# Validity range of the recovered-kinetic-energy formula

We solved the Dirac equation for hydrogen with one Gaussian per component, using exponents far tighter than the 1s state needs. The formula $E_0=fT+V_L$ contains the large component's kinetic energy $T$ and nuclear attraction $V_L$; $f$ is the fraction of $T$ recovered by the small component as the speed of light $c\to\infty$. With a tolerance of 1 % of $2c^2$ (376 hartree), it holds in two ranges of the plotted $a$: below about $1.6\times10^4$ bohr⁻², and from about $8\times10^6$ to $5\times10^8$ bohr⁻².

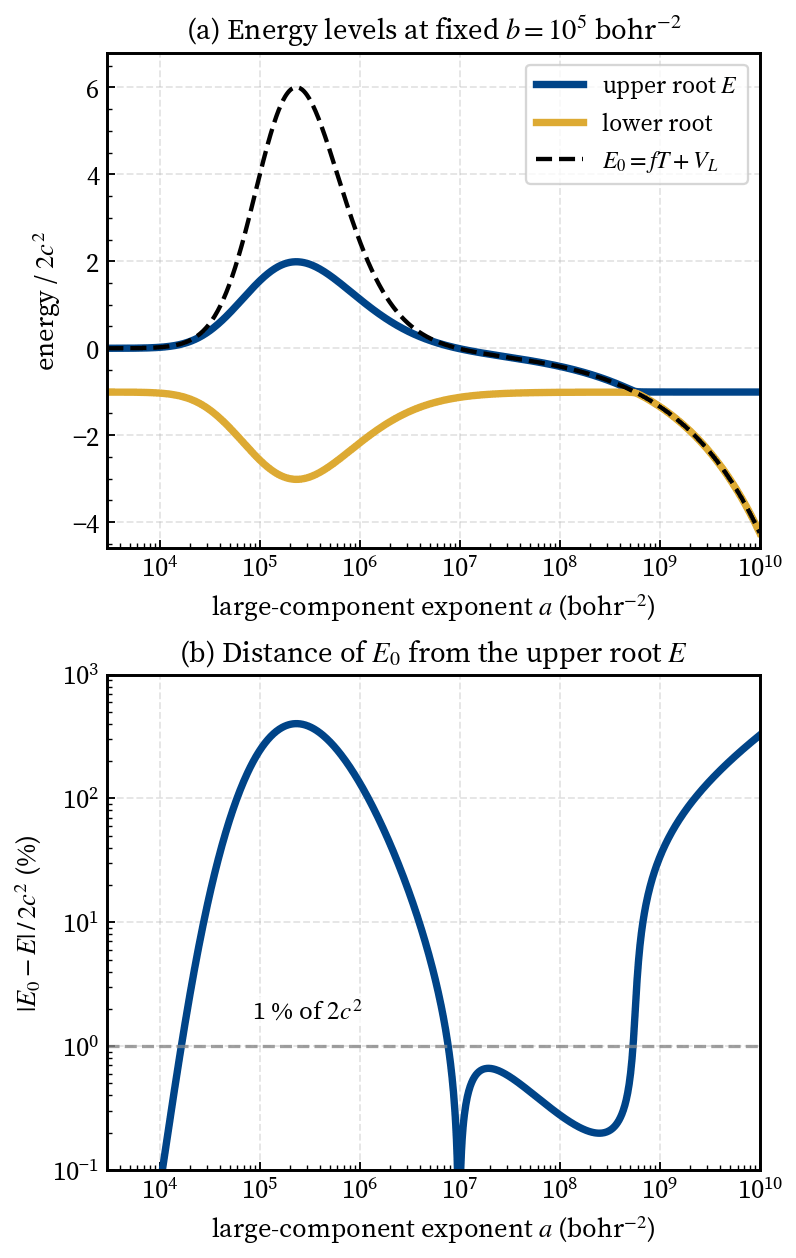

**Figure 1.** (a) Both roots and $E_0$ against large-component exponent $a$, at small-component exponent $b=10^5$ bohr⁻². Energies are measured from the electron rest energy. (b) Absolute error of $E_0$ for the upper root; the grey line marks the tolerance.

For the upper root $E$,

$$E_0-E=fT\,\frac{\delta}{1+\delta},\qquad \delta=\frac{E-V_S}{2c^2},$$

where $V_S$ is the small component's nuclear attraction. Two effects keep the second range within tolerance. Near $a=10^7$ bohr⁻², $fT$ is still 12 % of $2c^2$, but $\delta$ passes through zero, giving the dip in panel (b). By $10^8$ bohr⁻², $\delta\approx-0.4$, but exponent mismatch has cut $fT$ to 0.4 % of $2c^2$. The range ends where the dashed curve changes partner in panel (a).